Dear Ingrid,

A Redlich--Kister fit to the excess Gibbs energy of your liquid Bi--Sn solder fixes both activity coefficients, and the logarithms of their dilute limits, times $RT$, are sums of the fitted coefficients, with alternating signs for Bi. I derive this in two ways, list what each way assumes, and then turn three readings into three coefficients.

\section*{Conventions and result}

Let A be Bi and B be Sn, with mole fractions $x_A+x_B=1$, in one homogeneous liquid at fixed temperature $T$ and pressure $p$. The chemical potentials are written as
\begin{equation}
\mu_i=\mu_i^\circ+RT\ln(x_i\gamma_i),\qquad i=A,B,
\label{eq:mu}
\end{equation}
where $\mu_i^\circ$ belongs to the pure liquid $i$ at the same $T$ and $p$. This choice makes $\gamma_i=1$ in pure $i$. The molar excess Gibbs energy is what remains of the Gibbs energy of mixing after the ideal part $RT(x_A\ln x_A+x_B\ln x_B)$ has been subtracted. I take it to be the finite series
\begin{equation}
G^E=x_Ax_B\sum_{k=0}^{m}L_k\,(x_A-x_B)^k ,
\label{eq:rk}
\end{equation}
in which the $L_k$ do not depend on composition. They may depend on $T$ and $p$. The order of the labels matters: exchanging A and B reverses the sign of every odd coefficient.

The activity coefficients that belong to this series are
\begin{equation}
RT\ln\gamma_A=x_B^2\sum_{k=0}^{m}L_k(x_A-x_B)^{k-1}\bigl[(2k+1)x_A-x_B\bigr],
\label{eq:ga}
\end{equation}
\begin{equation}
RT\ln\gamma_B=x_A^2\sum_{k=0}^{m}L_k(x_A-x_B)^{k-1}\bigl[x_A-(2k+1)x_B\bigr].
\label{eq:gb}
\end{equation}
For $k=0$ the bracket cancels the inverse power, so that this term is $L_0$ times the squared mole fraction. At $x_A=x_B$ the same value holds by continuity.

Write $\gamma_A^\infty$ for the limit $x_A\to0$, which is Bi at infinite dilution in Sn, and $\gamma_B^\infty$ for the limit $x_B\to0$, which is Sn at infinite dilution in Bi. Then
\begin{equation}
RT\ln\gamma_A^\infty=\sum_{k=0}^{m}(-1)^kL_k,\qquad
RT\ln\gamma_B^\infty=\sum_{k=0}^{m}L_k,\qquad
G^E(x_A=1/2)=\frac{L_0}{4}.
\label{eq:lim}
\end{equation}
The last statement follows from (\ref{eq:rk}) at once, because $x_A-x_B=0$ removes every term with $k\ge1$ and $x_Ax_B=1/4$. The others need the partial quantities.

\section*{First route: add a little Bi}

Take $n_A$ moles of Bi and $n_B$ moles of Sn, and let $n=n_A+n_B$. The total Gibbs energy of the melt is
\begin{equation}
G_{\rm tot}=\sum_i n_i\mu_i^\circ+RT\sum_i n_i\ln x_i+nG^E .
\end{equation}
The chemical potential $\mu_A$ is the derivative of $G_{\rm tot}$ with respect to $n_A$ at fixed $T$, $p$ and $n_B$. The first sum contributes $\mu_A^\circ$. In the second sum, the derivative of $\ln x_A$ is $1/n_A-1/n$ and that of $\ln x_B$ is $-1/n$, so that the sum contributes
\begin{equation}
RT\left[\ln x_A+n_A\left(\frac1{n_A}-\frac1n\right)-\frac{n_B}{n}\right]=RT\ln x_A .
\end{equation}
Comparison with (\ref{eq:mu}) leaves
\begin{equation}
RT\ln\gamma_A=\left(\frac{\partial (nG^E)}{\partial n_A}\right)_{T,p,n_B}.
\label{eq:partial}
\end{equation}

Now put $x_i=n_i/n$ into (\ref{eq:rk}). The total excess Gibbs energy becomes
\begin{equation}
nG^E=\sum_{k=0}^{m}L_k\,\frac{n_An_B(n_A-n_B)^k}{n^{k+1}} .
\label{eq:tot}
\end{equation}
In the term with index $k$, three factors depend on $n_A$: the leading $n_A$, the power of the difference, and the power of $n$. The product rule gives for the factor that multiplies $L_k$
\begin{equation}
\frac{n_B(n_A-n_B)^k}{n^{k+1}}
+\frac{k\,n_An_B(n_A-n_B)^{k-1}}{n^{k+1}}
-\frac{(k+1)\,n_An_B(n_A-n_B)^k}{n^{k+2}} .
\end{equation}
Return to mole fractions and abbreviate $u=x_A-x_B$. The three pieces are $x_Bu^k$, $k\,x_Ax_Bu^{k-1}$ and $-(k+1)x_Ax_Bu^k$. Their common factor is $x_Bu^{k-1}$, and what it multiplies is
\begin{equation}
u+k\,x_A-(k+1)x_Au=(1-x_A)u+k\,x_A(1-u).
\end{equation}
Since $1-x_A=x_B$ and $1-u=2x_B$, the right-hand side equals
\begin{equation}
x_B(u+2k\,x_A)=x_B\bigl[(2k+1)x_A-x_B\bigr].
\end{equation}
Multiplication by $x_Bu^{k-1}L_k$ and summation over $k$ give (\ref{eq:ga}).

For Sn, exchange the labels. The series (\ref{eq:rk}) keeps its value if $L_k$ is replaced by $(-1)^kL_k$ at the same time. Formula (\ref{eq:ga}) then turns into
\begin{equation}
RT\ln\gamma_B=x_A^2\sum_{k=0}^{m}(-1)^kL_k(x_B-x_A)^{k-1}\bigl[(2k+1)x_B-x_A\bigr].
\end{equation}
The signs $(-1)^k$ and $(-1)^{k-1}$ combine to $-1$, which reverses the bracket and gives (\ref{eq:gb}).

For the dilute limits, set $x_A=0$ and $x_B=1$ in (\ref{eq:ga}). Each term is $L_k(-1)^{k-1}(-1)=(-1)^kL_k$. Set $x_A=1$ and $x_B=0$ in (\ref{eq:gb}), and each term is $L_k$. These are the sums in (\ref{eq:lim}).

\section*{Second route: integrate the curvature}

This route uses no mole numbers. It treats the two activity coefficients as unknown functions of $u$ and finds them from a differential equation with a condition at each pure metal. Let
\begin{equation}
g_A=RT\ln\gamma_A,\qquad g_B=RT\ln\gamma_B,\qquad
x_A=\frac{1+u}{2},\qquad x_B=\frac{1-u}{2}.
\end{equation}
A prime denotes $d/du$ at fixed $T$ and $p$. The sum rule for partial quantities reads
\begin{equation}
G^E=x_Ag_A+x_Bg_B .
\label{eq:sum}
\end{equation}
The Gibbs--Duhem equation at fixed $T$ and $p$ is $x_A\,d\mu_A+x_B\,d\mu_B=0$. Its ideal part is $RT(dx_A+dx_B)=0$, so the excess part obeys
\begin{equation}
x_Ag_A'+x_Bg_B'=0 .
\label{eq:gd}
\end{equation}

Differentiate (\ref{eq:sum}) and remove two terms with (\ref{eq:gd}). This leaves $(G^E)'=(g_A-g_B)/2$, and a second differentiation gives $2(G^E)''=g_A'-g_B'$. From (\ref{eq:gd}), $g_B'=-g_A'(1+u)/(1-u)$. Hence $g_A'-g_B'=2g_A'/(1-u)$, and
\begin{equation}
g_A'=(1-u)\,(G^E)'',\qquad g_B'=-(1+u)\,(G^E)'' .
\label{eq:ode}
\end{equation}
The reference states require $g_A=0$ at $u=1$ and $g_B=0$ at $u=-1$. Integration from these ends yields
\begin{equation}
g_A(u)=-\int_u^1(1-s)\,(G^E)''(s)\,ds,\qquad
g_B(u)=-\int_{-1}^u(1+s)\,(G^E)''(s)\,ds .
\label{eq:int}
\end{equation}

In the variable $s$ the series has the terms $L_k(s^k-s^{k+2})/4$, because $x_Ax_B=(1-s^2)/4$. The second derivative of such a term is
\begin{equation}
\frac{L_k}{4}\left[k(k-1)s^{k-2}-(k+2)(k+1)s^k\right].
\end{equation}
For $k=0$ and $k=1$ the first piece has a zero coefficient and is dropped, so no negative power enters the integral. Multiply by $1-s$ and integrate power by power. An antiderivative is $L_kP_k(s)$ with
\begin{equation}
P_k(s)=\frac14\left[k s^{k-1}-(k-1)s^k-(k+2)s^{k+1}+(k+1)s^{k+2}\right].
\end{equation}
At $s=1$ the four coefficients add up to zero, so $P_k(1)=0$ and the contribution to $g_A(u)$ is $L_kP_k(u)$. The polynomial factorises:
\begin{equation}
P_k(u)=\frac{(1-u)^2}{4}\,u^{k-1}\bigl[k+(k+1)u\bigr].
\end{equation}
Here $(1-u)^2/4=x_B^2$, and $k+(k+1)u=(2k+1)x_A-x_B$. The sum over $k$ is (\ref{eq:ga}) again.

For Sn the factor is $1+s$, and the antiderivative is $L_kQ_k(s)$ with
\begin{equation}
Q_k(s)=\frac14\left[k s^{k-1}+(k-1)s^k-(k+2)s^{k+1}-(k+1)s^{k+2}\right].
\end{equation}
It vanishes at $s=-1$. Therefore the contribution to $g_B(u)$ is
\begin{equation}
-L_kQ_k(u)=L_k\,\frac{(1+u)^2}{4}\,u^{k-1}\bigl[(k+1)u-k\bigr],
\end{equation}
which is the corresponding term of (\ref{eq:gb}), since $(k+1)u-k=x_A-(2k+1)x_B$.

The dilute limits are the integrals (\ref{eq:int}) over the full range of composition. They equal $\sum_k L_kP_k(-1)$ for Bi and $-\sum_k L_kQ_k(1)$ for Sn. Insertion gives $P_k(-1)=(-1)^k$ and $-Q_k(1)=1$, in agreement with (\ref{eq:lim}).

\section*{What each route assumes}

Both routes take a single liquid at fixed $T$ and $p$, pure liquids as reference states, and the polynomial (\ref{eq:rk}) over the whole range of composition. Neither uses a lattice, a pair energy or a random arrangement of atoms.

The first route assumes that the total Gibbs energy is proportional to the amount of melt at fixed composition. This is what permits the step from the molar function to (\ref{eq:tot}), where $n_A$ and $n_B$ vary independently. It needs one derivative of $G^E$. It imposes no separate condition on $\gamma_A$ in pure Bi: the factor $x_B^2$ delivers $\gamma_A=1$ there.

The second route assumes the sum rule and the Gibbs--Duhem equation. Both follow from the same proportionality to amount, so the routes share this physical premise and differ in how they use it. The second route needs two derivatives of $G^E$, the two end conditions, and integrals that converge. For a polynomial the integrals are finite.

The polynomial form is also what makes the dilute limits finite. Take instead the trial function $G^E=c\,x_Ax_B\ln x_A$ with a constant $c\ne0$. Applying (\ref{eq:partial}) to it gives
\begin{equation}
RT\ln\gamma_A=c\,x_B^2(1+\ln x_A),
\end{equation}
which diverges as $x_A\to0$. Thermodynamic consistency alone therefore does not guarantee a finite $\ln\gamma_A^\infty$.

\section*{From three readings to three coefficients}

Suppose that the series stops at $m=2$. The half-sum and half-difference of the dilute limits in (\ref{eq:lim}) separate even from odd coefficients, and
\begin{equation}
L_0=4G^E(1/2),\qquad
L_1=\frac{RT}{2}\ln\frac{\gamma_B^\infty}{\gamma_A^\infty},\qquad
L_2=\frac{RT}{2}\ln(\gamma_A^\infty\gamma_B^\infty)-L_0 .
\label{eq:inv}
\end{equation}

As an exercise, take a model melt at 600 K with made-up readings: $\gamma_{\rm Bi}^\infty$ = 1.15, $\gamma_{\rm Sn}^\infty$ = 1.10, and $G^E(1/2)$ = 150 J/mol. Equation (\ref{eq:inv}) returns $L_0$ = 600 J/mol, $L_1$ = −111 J/mol and $L_2$ = −13.7 J/mol. These numbers describe the model melt, not your alloy.

The curves of $RT\ln\gamma_{\rm Bi}$ and $RT\ln\gamma_{\rm Sn}$ fall from unequal dilute limits to zero in the respective pure metal, and they cross at the maximum of $G^E$, on the Sn-rich side of the midpoint. All three quantities are plotted against $x_{\rm Bi}$ for the model melt at 600 K, with the coefficients $L_0$, $L_1$ and $L_2$ held at the values just found.

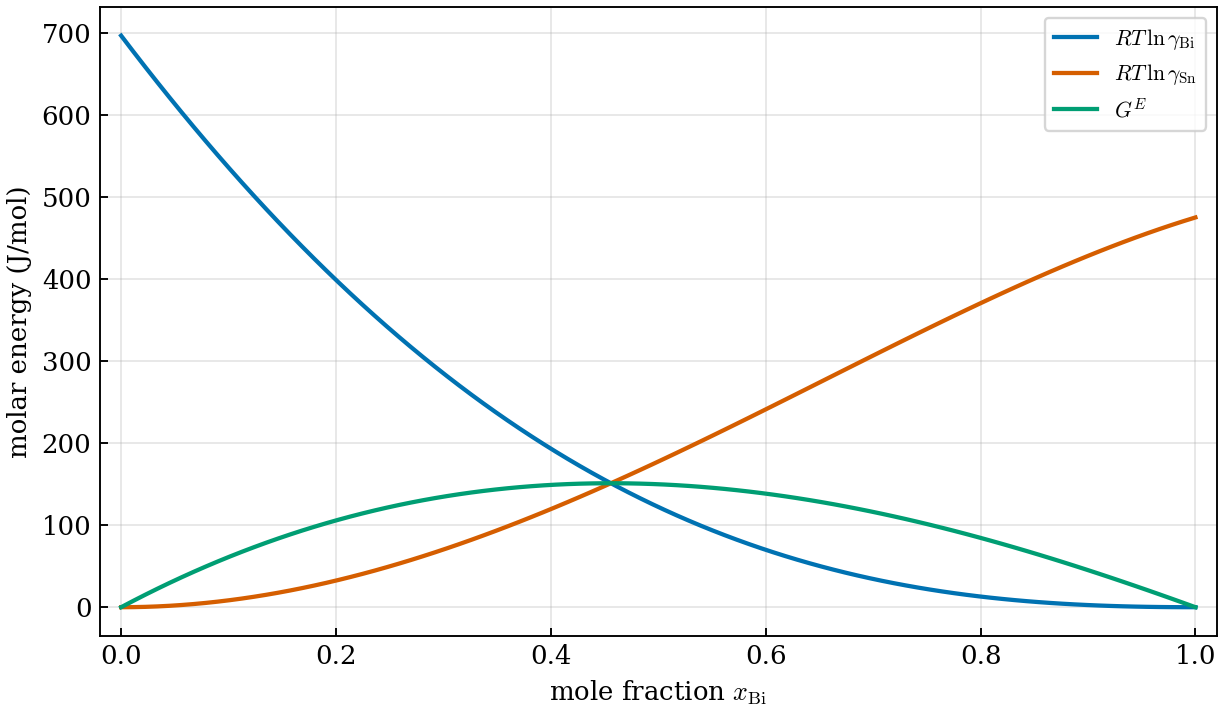

At $x_{\rm Bi}$ = 0.30, formulas (\ref{eq:ga}) and (\ref{eq:gb}) then give $\gamma_{\rm Bi}$ = 1.059 and $\gamma_{\rm Sn}$ = 1.014.

\textbf{A fourth reading tests the cut-off.} At $x_A=x_B$ the terms with $k\ge2$ drop out of both partial quantities, which leaves
\begin{equation}
RT\ln\gamma_A=\frac{L_0+L_1}{4},\qquad
RT\ln\gamma_B=\frac{L_0-L_1}{4},\qquad
RT\ln\frac{\gamma_A}{\gamma_B}=\frac{L_1}{2}.
\end{equation}
The midpoint ratio thus yields $L_1$ by itself, whereas the dilute limits yield $L_1+L_3+\dots$. In the model melt the three-term series requires $\gamma_{\rm Bi}/\gamma_{\rm Sn}$ = 0.9889 at the midpoint. A different ratio, with the other readings unchanged and free of error, would contradict the cut-off at $m=2$.

\textbf{A finite dilution is not the limit.} The curvature equation (\ref{eq:ode}) gives the initial slope. Since $d/dx_A=2\,d/du$, its value at $x_A=0$ is $4(G^E)''(-1)$, so to first order in $x_A$
\begin{equation}
RT\ln\gamma_A\simeq\sum_{k=0}^{m}(-1)^kL_k-2x_A\sum_{k=0}^{m}(-1)^k(2k+1)L_k .
\end{equation}
For the model melt at $x_{\rm Bi}$ = 0.02, the linear term changes $RT\ln\gamma_{\rm Bi}$ by −34.6 J/mol. The full formula (\ref{eq:ga}) gives a change of −34.1 J/mol. A reading at this composition, entered as the limiting value, would therefore make $\gamma_{\rm Bi}^\infty$ too small.

\textbf{The last coefficient is the fragile one here.} Let the reading of $\gamma_{\rm Bi}^\infty$ rise by the fraction 0.01, with the other two fixed. By (\ref{eq:inv}), $L_2$ rises and $L_1$ falls by the same amount, 24.8 J/mol, while $L_0$ stays. In the model melt this reverses the sign of $L_2$. The sign of $L_1$ survives an error of this fraction in either direction. The three readings therefore settle the sign of the asymmetry $L_1$ at this level of error in $\gamma_{\rm Bi}^\infty$, but not the sign of $L_2$.

With best wishes,

Tomas